# The Krieger–Li–Iafrate approximation

## 1. Premises and notation

Hartree atomic units are used. The electrons are nonrelativistic, their spins are collinear, and the external potential $v_{\rm ext}$ is fixed. Formulas refer to one spin channel $\sigma$. The spin index is kept on $n_\sigma$ and $E_{{\rm x}\sigma}$ and suppressed elsewhere. The total density is $n=n_\uparrow+n_\downarrow$.

**P1.** The orbitals solve the Kohn–Sham equation with a real local potential,

$$\hat h\varphi_m=\varepsilon_m\varphi_m,\qquad \hat h=-\tfrac12\nabla^2+v_{\rm s},\qquad v_{\rm s}=v_{\rm ext}+v_{\rm H}+v_{\rm x}. \tag{1}$$

Here $v_{\rm H}$ is the Hartree potential of $n$, and the last relation defines $v_{\rm x}$. The orbitals are orthonormal and complete; sums over them include any continuum.

**P2.** The lowest $N$ orbitals are occupied, and $\varepsilon_{N+1}>\varepsilon_N$. Indices $i,j$ label occupied orbitals and $a$ unoccupied ones. Orbital $N$ is the highest occupied orbital (HOMO). Within a degenerate level a basis is chosen once and kept. The density matrix and spin density are

$$\gamma(\mathbf r,\mathbf r')=\sum_i\varphi_i(\mathbf r)\varphi_i^*(\mathbf r'),\qquad n_\sigma(\mathbf r)=\gamma(\mathbf r,\mathbf r). \tag{2}$$

**P3.** Correlation is omitted. With $T_{\rm s}$ the kinetic energy of the occupied orbitals of both spins and $E_{\rm H}$ the Hartree energy,

$$E=T_{\rm s}+\int v_{\rm ext}\,n\,d^3r+E_{\rm H}+\sum_\sigma E_{{\rm x}\sigma},\qquad E_{{\rm x}\sigma}=-\frac12\iint\frac{|\gamma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{3}$$

**P4.** The spin density is positive everywhere. The occupied orbitals are connected: any two are linked by a chain of occupied orbitals in which successive orbital densities overlap.

The optimised effective potential (OEP) is the local potential whose orbitals make $E$ stationary. The Krieger–Li–Iafrate (KLI) potential follows from its equation by two approximations, A1 and A2 below.

## 2. Orbital potentials and the Slater potential

Write $|\gamma|^2=\gamma(\mathbf r,\mathbf r')\gamma(\mathbf r',\mathbf r)$. Each factor contains $\varphi_i^*$ once, and the two contributions to the derivative are equal. They cancel the factor $1/2$ in (3):

$$\frac{\delta E_{{\rm x}\sigma}}{\delta\varphi_i^*(\mathbf r)}=-\int\frac{\gamma(\mathbf r,\mathbf r')\,\varphi_i(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'\equiv(\hat K\varphi_i)(\mathbf r). \tag{4}$$

The exchange operator $\hat K$ is Hermitian because $\gamma(\mathbf r,\mathbf r')^*=\gamma(\mathbf r',\mathbf r)$. Define the orbital potentials and their averages by

$$u_i=\frac{\hat K\varphi_i}{\varphi_i},\qquad \bar u_i=\int|\varphi_i|^2u_i\,d^3r=\langle\varphi_i|\hat K|\varphi_i\rangle. \tag{5}$$

The $\bar u_i$ are real. Below, $u_i$ enters through the product $|\varphi_i|^2u_i=\varphi_i^*\hat K\varphi_i$, which is finite at the nodes of $\varphi_i$.

Introduce the weights $p_i(\mathbf r)=|\varphi_i|^2/n_\sigma$, which obey $p_i\ge0$ and $\sum_ip_i=1$. The Slater potential is the weighted mean of the orbital potentials. By (2) and (4),

$$v_{\rm S}(\mathbf r)=\sum_ip_iu_i=-\frac1{n_\sigma(\mathbf r)}\int\frac{|\gamma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r'. \tag{6}$$

It is real. Multiplying by $n_\sigma$ and integrating gives the sum rule

$$\int n_\sigma v_{\rm S}\,d^3r=\sum_i\bar u_i=2E_{{\rm x}\sigma}. \tag{7}$$

## 3. The OEP equation

Change $v_{\rm s}$ by a small real $\delta v$. The part of $\delta\varphi_i$ inside the occupied space is, by orthonormality, an infinitesimal unitary mixing of the occupied orbitals. It leaves $\gamma$, and hence $E$, unchanged. First-order perturbation theory gives the remaining part,

$$\delta\varphi_i=-\sum_a\varphi_a\,\frac{\langle\varphi_a|\delta v|\varphi_i\rangle}{\varepsilon_a-\varepsilon_i}. \tag{8}$$

The denominators are positive by P2.

Define the Hermitian operator $\hat D=v_{\rm x}-\hat K$, with elements $D_{mi}=\langle\varphi_m|\hat D|\varphi_i\rangle$. From (1), (3) and (4),

$$\frac{\delta E}{\delta\varphi_i^*}=\left(-\tfrac12\nabla^2+v_{\rm ext}+v_{\rm H}+\hat K\right)\varphi_i=(\varepsilon_i-\hat D)\varphi_i .$$

The term in $\varepsilon_i$ does not contribute to $\delta E$, since (8) is orthogonal to $\varphi_i$. Therefore

$$\delta E=-2\,{\rm Re}\sum_i\langle\delta\varphi_i|\hat D|\varphi_i\rangle=2\,{\rm Re}\sum_{i,a}\frac{\langle\varphi_i|\delta v|\varphi_a\rangle\,D_{ai}}{\varepsilon_a-\varepsilon_i}. \tag{9}$$

Stationarity for arbitrary $\delta v(\mathbf r)$ requires, at every point,

$${\rm Re}\sum_{i,a}\frac{\varphi_i^*(\mathbf r)\,\varphi_a(\mathbf r)\,D_{ai}}{\varepsilon_a-\varepsilon_i}=0. \tag{10}$$

This is the OEP equation, an integral equation for $v_{\rm x}$ that contains the unoccupied orbitals and their energies. Adding a constant to $v_{\rm x}$ does not change $D_{ai}$, so (10) leaves that constant open.

## 4. Common denominator and closure

**A1.** Replace every denominator $\varepsilon_a-\varepsilon_i$ by one value $\Delta>0$.

The right side of (10) is zero, so $\Delta$ cancels and its value need not be chosen:

$${\rm Re}\sum_i\varphi_i^*(\mathbf r)\sum_a\varphi_a(\mathbf r)D_{ai}=0 .$$

Completeness, in the form $\sum_a|\varphi_a\rangle\langle\varphi_a|=1-\sum_j|\varphi_j\rangle\langle\varphi_j|$, removes the unoccupied orbitals:

$$\sum_a\varphi_aD_{ai}=\hat D\varphi_i-\sum_j\varphi_jD_{ji}. \tag{11}$$

Multiply by $\varphi_i^*$ and sum over $i$. By (5) and (6) the first term becomes $\sum_i\varphi_i^*\hat D\varphi_i=n_\sigma(v_{\rm x}-v_{\rm S})$. The second becomes a double sum, which is real because complex conjugation interchanges $i$ and $j$. Division by $n_\sigma$ gives

$$v_{\rm x}=v_{\rm S}+\frac1{n_\sigma}\sum_{i,j}\varphi_i^*\varphi_jD_{ji}. \tag{12}$$

**A2.** Keep the diagonal terms $j=i$ of (12) and drop the others.

Call the solution of the resulting equation $v_{\rm KLI}$, and let $\bar v_i=\int|\varphi_i|^2v_{\rm KLI}\,d^3r$. Then $D_{ii}=\bar v_i-\bar u_i$, and

$$v_{\rm KLI}=v_{\rm S}+\sum_i\frac{|\varphi_i|^2}{n_\sigma}\,x_i,\qquad x_i=\bar v_i-\bar u_i. \tag{13}$$

For given orbitals, the unknown function now appears on the right through the $N$ real numbers $x_i$.

## 5. Linear equations for the constants

Define

$$M_{ij}=\int\frac{|\varphi_i|^2|\varphi_j|^2}{n_\sigma}\,d^3r,\qquad \bar v_{{\rm S},i}=\int|\varphi_i|^2v_{\rm S}\,d^3r,\qquad b_i=\bar v_{{\rm S},i}-\bar u_i. \tag{14}$$

Multiply (13) by $|\varphi_i|^2$ and integrate. This gives $\bar v_i=\bar v_{{\rm S},i}+\sum_jM_{ij}x_j$. Subtracting $\bar u_i$ from both sides yields

$$\sum_{j=1}^N(\delta_{ij}-M_{ij})\,x_j=b_i,\qquad i=1,\dots,N. \tag{15}$$

Conversely, insert any solution of (15) into the first relation of (13). The same integration returns $\bar v_i-\bar u_i=x_i$, so (13) and (15) are equivalent.

**The matrix is singular.** $M$ is symmetric with non-negative elements. Since the weights add to one and the orbitals are normalised,

$$\sum_jM_{ij}=\int|\varphi_i|^2\sum_jp_j\,d^3r=1. \tag{16}$$

Hence $(1,\dots,1)$ is a null vector of $1-M$.

**The null space is one-dimensional.** For a real vector $z$, symmetry and (16) give $\sum_iz_i^2=\tfrac12\sum_{i,j}M_{ij}(z_i^2+z_j^2)$. Therefore

$$\sum_{i,j}z_i(\delta_{ij}-M_{ij})z_j=\frac12\sum_{i,j}M_{ij}(z_i-z_j)^2\ge0. \tag{17}$$

If this form vanishes, $z_i=z_j$ for every pair with $M_{ij}>0$. By the connectedness in P4, all $z_i$ are then equal.

**A solution exists.** A real symmetric linear system is solvable when its right side is orthogonal to the null space. Here the sum rule (7) supplies that condition:

$$\sum_ib_i=\int n_\sigma v_{\rm S}\,d^3r-\sum_i\bar u_i=0. \tag{18}$$

The solutions of (15) thus form one family, $x_i+C$. Because $\sum_ip_i=1$, this shift adds $C$ to $v_{\rm KLI}$. The singularity expresses the additive constant that (10) left open.

## 6. Fixing the constant

Consider a finite system with bounded density. Assume that along some direction to infinity the HOMO decays more slowly than the other occupied orbitals, so that $p_N\to1$ and $p_i\to0$ for $i<N$.

The Cauchy–Schwarz inequality applied to (2) gives $|\gamma(\mathbf r,\mathbf r')|^2\le n_\sigma(\mathbf r)\,n_\sigma(\mathbf r')$. With (6),

$$0\le-v_{\rm S}(\mathbf r)\le\int\frac{n_\sigma(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'\to0\qquad(r\to\infty).$$

Along that direction (13) therefore tends to $x_N$. The convention that the potential vanishes there requires

$$x_N=0,\qquad\text{that is,}\qquad\bar v_N=\bar u_N. \tag{19}$$

This removes the HOMO term from (13) and column $N$ from (15). Row $N$ is redundant: by (16) and (18), the $N$ equations add up to $0=0$, so the last follows from the others. The result is

$$\boxed{\;v_{\rm KLI}=v_{\rm S}+\sum_{i=1}^{N-1}\frac{|\varphi_i|^2}{n_\sigma}\,x_i,\qquad\sum_{j=1}^{N-1}(\delta_{ij}-M_{ij})\,x_j=\bar v_{{\rm S},i}-\bar u_i\quad(i<N).\;} \tag{20}$$

The reduced matrix is positive definite. Its quadratic form is (17) with $z_N=0$, and a vector with equal components and $z_N=0$ is zero. So (20) has a unique solution for given orbitals, under P1–P4, A1, A2 and the condition (19).

The orbitals in turn depend on the potential. A self-consistent solution is a fixed point of the following cycle:

1. From the occupied orbitals compute $v_{\rm H}$, $v_{\rm S}$, $\bar u_i$, $\bar v_{{\rm S},i}$ and $M_{ij}$.
2. Solve the $N-1$ linear equations in (20) and assemble $v_{\rm KLI}$.
3. Solve (1) with $v_{\rm x}=v_{\rm KLI}$ for new orbitals.

For $N=1$ the sum in (20) is empty and $v_{\rm KLI}=v_{\rm S}=u_1$. Then $\hat D\varphi_1=0$, and the OEP equation (10) is satisfied as well.

## 7. The uniform gas

Take an unpolarised gas with a neutralising background in a periodic cube of volume $\Omega$. The Coulomb kernel is replaced by its periodic form, with Fourier components $4\pi/q^2$ for $\mathbf q\ne0$ and none at $\mathbf q=0$. This kernel is real and symmetric, so Sections 2–5 carry over. The gas has no asymptotic region, and (19) is adopted as a convention.

The orbitals are plane waves $\varphi_{\mathbf k}=e^{i\mathbf k\cdot\mathbf r}/\sqrt\Omega$, filling closed shells up to $k_{\rm F}$. The limit $\Omega\to\infty$ is taken at fixed density, with

$$n=2n_\sigma=\frac{k_{\rm F}^3}{3\pi^2}=\frac3{4\pi r_s^3},\qquad k_{\rm F}=\frac{(9\pi/4)^{1/3}}{r_s}. \tag{21}$$

**Orbital potentials.** By (4), each plane wave is an eigenfunction of $\hat K$. Hence $u_{\mathbf k}$ is constant in space and equals $\bar u_{\mathbf k}$:

$$u_{\mathbf k}=-\frac1\Omega\sum_{\mathbf k'\ne\mathbf k}^{\rm occ}\frac{4\pi}{|\mathbf k-\mathbf k'|^2}\;\to\;-\int_{k'<k_{\rm F}}\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf k'|^2}.$$

The angular integral of $|\mathbf k-\mathbf k'|^{-2}$ is $(2\pi/kk')\ln|(k+k')/(k-k')|$. With $y=k/k_{\rm F}$ and $t=k'/k_{\rm F}$,

$$u_k=-\frac{k_{\rm F}}\pi\,g(y),\qquad g(y)=\frac1y\int_0^1t\ln\left|\frac{y+t}{y-t}\right|dt .$$

The integrand has the continuous antiderivative $\tfrac12(t^2-y^2)\ln|(y+t)/(y-t)|+yt$. Thus

$$g(y)=1+\frac{1-y^2}{2y}\ln\frac{1+y}{1-y}, \tag{22}$$

with the limits $g(0)=2$ and $g(1)=1$.

**Slater potential.** All weights are $p_{\mathbf k}=1/N$. So $v_{\rm S}$ is the mean of $u_k$ over the Fermi sphere, where the mean of a function $f$ is $\langle f\rangle=3\int_0^1y^2f\,dy$. Integration by parts, with $-\tfrac14(1-y^2)^2$ as antiderivative of $y(1-y^2)$, gives

$$\int_0^1y(1-y^2)\ln\frac{1+y}{1-y}\,dy=\frac12\int_0^1(1-y^2)\,dy=\frac13 .$$

Hence $\langle g\rangle=1+\tfrac32\cdot\tfrac13=\tfrac32$, and

$$v_{\rm S}=-\frac{3k_{\rm F}}{2\pi}. \tag{23}$$

**Constants.** From (14), $M_{\mathbf k\mathbf k'}=1/N$ and $b_k=v_{\rm S}-u_k$. Equation (15) becomes

$$x_k-\langle x\rangle=v_{\rm S}-u_k .$$

The HOMO lies at $k=k_{\rm F}$, where (19) sets $x_{k_{\rm F}}=0$. The equation at $k_{\rm F}$ then fixes $\langle x\rangle$, and the others fix $x_k$:

$$\langle x\rangle=u_{k_{\rm F}}-v_{\rm S}=\frac{k_{\rm F}}{2\pi},\qquad x_k=u_{k_{\rm F}}-u_k=\frac{k_{\rm F}}\pi\,[g(y)-1]. \tag{24}$$

**Potential.** With equal weights, (13) reads

$$v_{\rm KLI}=v_{\rm S}+\langle x\rangle=-\frac{3k_{\rm F}}{2\pi}+\frac{k_{\rm F}}{2\pi}=-\frac{k_{\rm F}}\pi. \tag{25}$$

This potential is constant, so the plane waves are self-consistent. Moreover $\hat D$ is diagonal in plane waves. Thus $D_{ai}=0$, and (10) holds with its true denominators; the terms dropped in A2 vanish too. Any constant potential has these properties, and it is (19) that selects the value (25).

**Comparison with the density derivative.** By (7) and (23), the exchange energy of both spins per volume is $e_{\rm x}=\tfrac12nv_{\rm S}=-3nk_{\rm F}/4\pi$. Since $k_{\rm F}\propto n^{1/3}$,

$$\frac{de_{\rm x}}{dn}=\frac43\,\frac{e_{\rm x}}n=-\frac{k_{\rm F}}\pi. \tag{26}$$

The KLI potential with the HOMO term dropped therefore equals the exchange potential $v_{\rm x}=de_{\rm x}/dn$ of the uniform gas. The Slater potential alone is $3/2$ times this value.

## 8. Numerical illustration

Take $r_s$ = 4. Equation (21) gives $n$ = 0.00373 bohr⁻³ and $k_{\rm F}$ = 0.4798 bohr⁻¹. Equations (22)–(24) give the following values, in hartree.

| $k/k_{\rm F}$ | $u_k$ | $b_k=v_{\rm S}-u_k$ | $x_k$ |
|---|---|---|---|
| 0 | -0.3054 | 0.0764 | 0.1527 |
| 1/4 | -0.2990 | 0.0699 | 0.1463 |
| 1/2 | -0.2786 | 0.0495 | 0.1258 |
| 3/4 | -0.2394 | 0.0103 | 0.0867 |
| 1 | -0.1527 | -0.0764 | 0 |

In each row $u_k+x_k$ equals $v_{\rm KLI}$, as the definition of $x_k$ in (13) requires, and $x_k-b_k$ equals $\langle x\rangle$. The terms of (25) are:

| Term | hartree | eV |
|---|---|---|
| Slater potential $v_{\rm S}$ | -0.2291 | -6.234 |
| Correction $\langle x\rangle$ | 0.0764 | 2.078 |
| Sum $v_{\rm KLI}$ | -0.1527 | -4.156 |

The exchange energy per electron is $e_{\rm x}/n$ = -0.1145 hartree. By (26), $4/3$ of it is the exchange potential, $-k_{\rm F}/\pi$ = -0.1527 hartree, equal to $v_{\rm KLI}$.

The wave number $k$ runs in the figure from the centre of the Fermi sphere to its surface, with $u_k$ and $x_k$ plotted from (22) and (24) at $r_s$ = 4. The orbital potential rises from -0.3054 to -0.1527 hartree while $x_k$ falls from 0.1527 hartree to zero, so their sum is $v_{\rm KLI}$ at every $k$. The Slater potential is the mean of $u_k$ over the sphere, whereas condition (19) places $v_{\rm KLI}$ at the value of $u_k$ on the Fermi surface, higher by $\langle x\rangle$ = 0.0764 hartree.

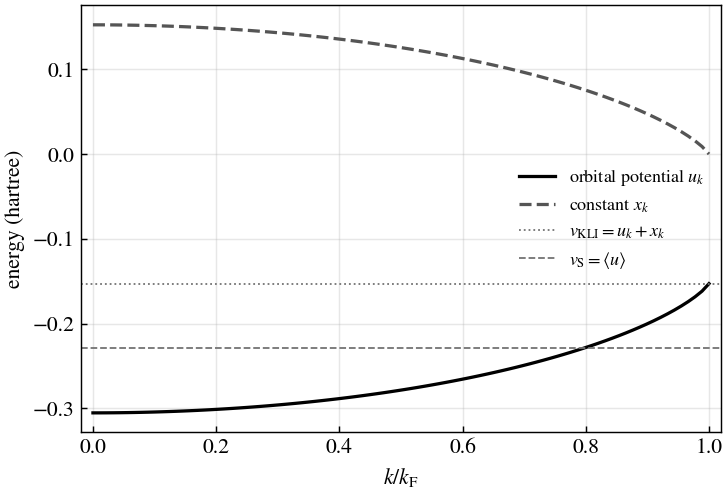

